Student: A capacitance-voltage sweep gets converted into a carrier density against depth as if a sharp depletion edge were moving through the sample. A heterostructure with a sheet of electrons has no such edge. Why should the converted curve say anything true about it?

Lecturer: Because two integrals of that curve are fixed by charge and voltage, whatever its shape. Take a planar structure with a metal contact at x = 0, semiconductor at x > 0 and a contact at the back. Let V be the reverse bias, so that raising V makes the metal more negative. Let −Q be the charge per area on the metal and q > 0 the elementary charge. My first premise is that Q is a twice continuously differentiable function of V, and that the measured capacitance per area is its slope and is positive:

C = dQ/dV > 0.   (1)

Choose a constant reference permittivity ε, which includes the factor ε₀. The apparent depth and the apparent density are defined by

W = ε/C,   N_app = −C³/(qε dC/dV).   (2)

Student: Those are just definitions. What can follow from them?

Lecturer: Differentiate C = ε/W to get dC/dV = −(ε/W²) dW/dV. Put this and C³ = ε³/W³ into (2):

N_app = ε/(qW dW/dV).   (3)

Multiplying by q dW/dV gives q N_app dW/dV = ε/W = C = dQ/dV. Multiplying once more by W/ε gives (q/ε) W N_app dW/dV = 1. Now integrate both relations from a bias V₁ to a larger bias V₂:

q ∫ N_app dW = Q(V₂) − Q(V₁) = ΔQ,   (4)

(q/ε) ∫ W N_app dW = V₂ − V₁ = ΔV.   (5)

These are the charge sum rule and the voltage sum rule.

Student: You divided by dW/dV. Where the capacitance is flat, that vanishes and N_app is infinite. Where the capacitance rises with V, N_app is negative and W runs backwards.

Lecturer: Read the integrals along the sweep, with dW = (dW/dV) dV. The product q N_app dW/dV equals C wherever it is defined, and we give it that value where dW/dV = 0. A stretch of constant W then puts a delta function into the profile, whose weight is C/q times the voltage length of the stretch. On a backward stretch N_app and dW are both negative, so their product is still positive. With this reading (4) and (5) cover both cases.

Student: And if I choose the wrong ε? A heterostructure has more than one.

Lecturer: Multiply ε by a factor a. By (2), W is multiplied by a and N_app is divided by a. Both N_app dW and W/ε stay the same, so both rules survive. The choice sets the scale of the depth axis.

Student: Then the rules hold for any capacitor that obeys (1), and there isn't an electron in them.

Lecturer: The electrons enter through four more premises. First, the medium is a linear dielectric whose local permittivity ε_loc(x) does not depend on bias. Second, the charge density is ρ = ρ_f(x) − q n(x;V), where n is the density of mobile electrons and ρ_f, which includes ionised impurities and fixed polarisation charge, does not depend on bias. Third, no current crosses the metal contact, and the electrons stay in equilibrium with the back contact during both the sweep and the measuring signal. Fourth, there is a depth L at which the field vanishes at every bias, and the electrostatic potential φ satisfies φ(L) − φ(0) = V + V₀ with a constant V₀.

Gauss's law for the displacement is dD/dx = ρ. With D(L) = 0 it gives D(x) = −∫ₓᴸ ρ(x′) dx′. At the metal D(0) equals the surface charge −Q, so

Q = ∫₀ᴸ ρ dx.   (6)

Since dφ/dx = −D/ε_loc, a second integration gives

V + V₀ = ∫₀ᴸ [1/ε_loc(x)] [∫ₓᴸ ρ(x′) dx′] dx.

The region of integration is 0 < x < x′ < L. Integrate over x first, from 0 to x′, and then exchange the names of the variables:

V + V₀ = (1/ε) ∫₀ᴸ s(x) ρ(x) dx,   s(x) = ε ∫₀ˣ dx′/ε_loc(x′).   (7)

Call s the electrical depth. It counts each layer with its thickness multiplied by ε/ε_loc, and it equals x if the permittivity is ε throughout.

Student: But I know neither the polarisation charge nor V₀.

Lecturer: They cancel between two biases. Let Δn(x) = n(x;V₁) − n(x;V₂) be the density of electrons removed by the sweep, so that ρ changes by qΔn. Take the differences of (6) and of (7) and compare them with (4) and (5):

∫ N_app dW = ∫₀ᴸ Δn dx,   (8)

∫ W N_app dW = ∫₀ᴸ s Δn dx.   (9)

The area under the apparent profile is the number of electrons removed per area. Dividing (9) by (8) shows that its mean depth is their mean electrical depth, and dividing (5) by (4) gives that mean as

W_mean = εΔV/ΔQ.   (10)

Student: If that holds for every pair of biases, doesn't N_app have to be the electron density itself?

Lecturer: No, because even a small bias step can remove electrons over a range of depths. Let g(x) = −∂n/∂V describe where a small bias step removes electrons. Differentiating (6) and (7) gives C = q ∫ g dx and 1 = (q/ε) ∫ s g dx. Divide the second by the first:

W = ∫ s g dx / ∫ g dx = ⟨s⟩.   (11)

The brackets denote the average with weight g. Each step is thus recorded at one depth, its centroid, however widely g is spread. The loss shows in the second moment. From q N_app dW = dQ we have ∫ W² N_app dW = ∫ ⟨s⟩² dQ/q, while Δn = ∫ g dV gives ∫ s² Δn dx = ∫ ⟨s²⟩ dQ/q. For g ≥ 0 the second exceeds the first by the integrated variance of s, which is positive when g is spread over more than one depth. Area and mean carry over, but the shape need not.

Student: Then what does a sheet of electrons look like?

Lecturer: Suppose that the sweep from V₁ to V₂ empties a sheet of N_s electrons per area. Suppose also that throughout the sweep g ≥ 0, and g = 0 outside the layer d − w ≤ s ≤ d + w, where w < d. An average with non-negative weights lies within the range of the values averaged, so (11) confines W to that layer, and

ε/(d + w) ≤ C ≤ ε/(d − w).

For w ≪ d these bounds lie close together, and the capacitance has a plateau. By (4) and (8), ΔQ = qN_s, and by (10), ΔV = qN_s W_mean/ε. The mean lies in the layer too, so ΔV differs from qN_s d/ε by at most qN_s w/ε. For a narrow sheet, w/d → 0, the height and the voltage width of the plateau are

C = ε/d,   ΔV = qN_s d/ε.   (12)

The height gives the depth, and height times width gives qN_s.

Student: I don't believe the width. If the sheet has a finite density of states, emptying it means lifting its levels relative to the Fermi level, and that costs extra voltage. Yet for zero thickness you leave no room for anything extra.

Lecturer: Lifting those levels changes the potential of the sheet relative to the back contact. The field behind the sheet then changes, so charge moves at a greater depth as well, and g is no longer confined to the sheet. Equations (8) to (11) still hold, and they contain your extra voltage.

To see it, take a model with a barrier of thickness t and permittivity ε_b, then a sheet of zero thickness, then a spacer of thickness b and permittivity ε, and finally an ideal conductor as the back contact, with L just inside it. Barrier and spacer hold no mobile charge. The sheet lies at electrical depth d = εt/ε_b and the surface of the conductor at d + b.

Give the sheet one parabolic, spin-degenerate subband of mass m, whose edge E₀ moves rigidly with the local potential energy −qφ. Its density of states per area is m/(πħ²). With Fermi level E_F, temperature T and η = (E_F − E₀)/(k_BT), integrating the Fermi function over the subband gives the sheet density

n_s = n₀ ln(1 + e^η),   n₀ = m k_BT/(πħ²).   (13)

Hence dn_s = n₀ f dη, where f = 1/(1 + e^(−η)) = 1 − exp(−n_s/n₀).

Student: And how much charge moves at the back?

Lecturer: Raising η by dη raises the potential of the sheet by (k_BT/q) dη relative to the conductor. The spacer has capacitance ε/b per area, so the conductor gains εk_BT dη/(q²b) electrons per area. Define

λ = εk_BT/(q²n₀) = πεħ²/(q²m),   r = λ/b.

That gain is then n₀ r dη. The weights in (11) are therefore f at depth d and r at depth d + b, and since br = λ,

W = [fd + r(d + b)]/(f + r) = d + λ/(f + r).   (14)

With df/dη = f(1 − f) we get dW = −λ f(1 − f) dη/(f + r)². Also dQ = −q n₀ (f + r) dη. Their ratio gives

N_app = dQ/(q dW) = n₀ (f + r)³/[λ f(1 − f)].   (15)

By (14), W exceeds d at every bias. A sheet of zero thickness thus appears as a profile of finite width lying wholly behind it.

Now let Δn_s and Δη be the decreases of n_s and η between V₁ and V₂. The sweep removes Δn_s electrons per area at depth d and n₀ r Δη at depth d + b. The sum rules become

∫ N_app dW = ΔQ/q = Δn_s + n₀ r Δη,   (16)

(q/ε) ∫ W N_app dW = ΔV = (qd/ε) Δn_s + (1 + d/b)(k_BT/q) Δη.   (17)

The last term is your extra voltage.

Student: Surely it disappears if I move the back contact far away.

Lecturer: Let b → ∞ at fixed Δη. The charge removed at the back falls as 1/b and drops out of (16). Its lever arm grows as b, so its term in (17) tends to k_BTΔη/q, which is the shift of the subband edge divided by q. The width (12) applies when that term is small compared with qN_s d/ε and the sweep removes nearly all of the sheet.

Student: Then show me the sizes for an AlGaN/GaN heterostructure.

Lecturer: Let the sheet hold N_s = 1.0 × 10¹³ cm⁻² at V₁ = 0 and T = 300 K, with x along the c axis. For the GaN spacer take the compiled static permittivity along c, ε/ε₀ = 10.4 (Ioffe Institute). The other parameters are assumed: an AlGaN barrier with t = 25 nm and ε_b/ε₀ = 10, a spacer with b = 1000 nm, and a mass of 0.2 free-electron masses. The results are therefore those of the model.

The electrical depth is d = 26 nm. The narrow-sheet rule (12) predicts a plateau of height 354 nF/cm² and width qN_s d/ε = qN_s t/ε_b = 4.52 V.

With the finite density of states we have n₀ = 2.16 × 10¹² cm⁻² and λ = 0.688 nm. At zero bias η = 4.62, and (14) gives W = 26.7 nm, so C = 345 nF/cm². By (17), nine tenths of the sheet have gone at 4.21 V, and there the capacitance has fallen by 4.2 percent.

Student: It falls smoothly, though. Where does the plateau end?

Lecturer: As a convention, put V₂ where C has dropped to half its zero-bias value. Then W = 53.4 nm, and (14) gives f = 0.0244. It follows that η = −3.69 and Δη = 8.31, and that 5.34 × 10¹⁰ cm⁻² electrons remain in the sheet. Over this sweep N_app falls from 3.2 × 10²¹ cm⁻³ to 2.1 × 10¹⁶ cm⁻³.

Integrate (15) numerically over W, using f = λ/(W − d) − r. The area is 9.959 × 10¹² cm⁻². That agrees with (16), which adds 9.947 × 10¹² cm⁻² from the sheet and 1.2 × 10¹⁰ cm⁻² from the back contact. The first moment, multiplied by q/ε, is 4.72 V. That agrees with (17), which adds 4.50 V for the sheet charge and 0.22 V for the shift of the subband. The mean depth (10) is 27.2 nm, which is 1.2 nm behind the sheet.

So in this model the area under the apparent profile falls short of N_s by 0.41 percent, and the plateau is wider than qN_s d/ε by 4.3 percent.

The capacitance stays just below the plateau of the narrow-sheet rule (12), then rounds off and falls a little beyond its end, reaching half its zero-bias value at V₂ = 4.72 V. The plot shows C against V from (14) and (17), for N_s = 1.0 × 10¹³ cm⁻², d = 26 nm, b = 1000 nm and T = 300 K, beside the rectangle of height ε/d and width qN_s d/ε. The area under either curve is the charge removed, and up to V₂ the two areas are nearly equal.

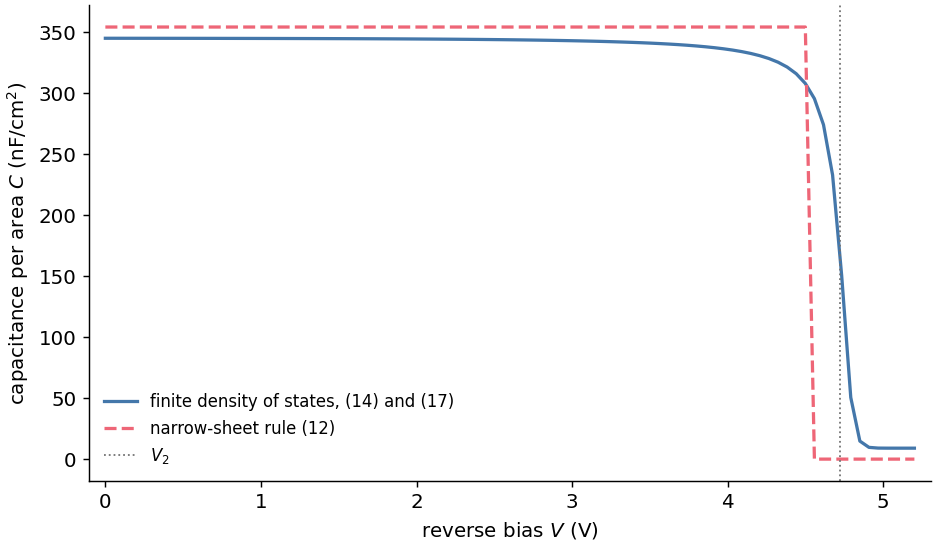

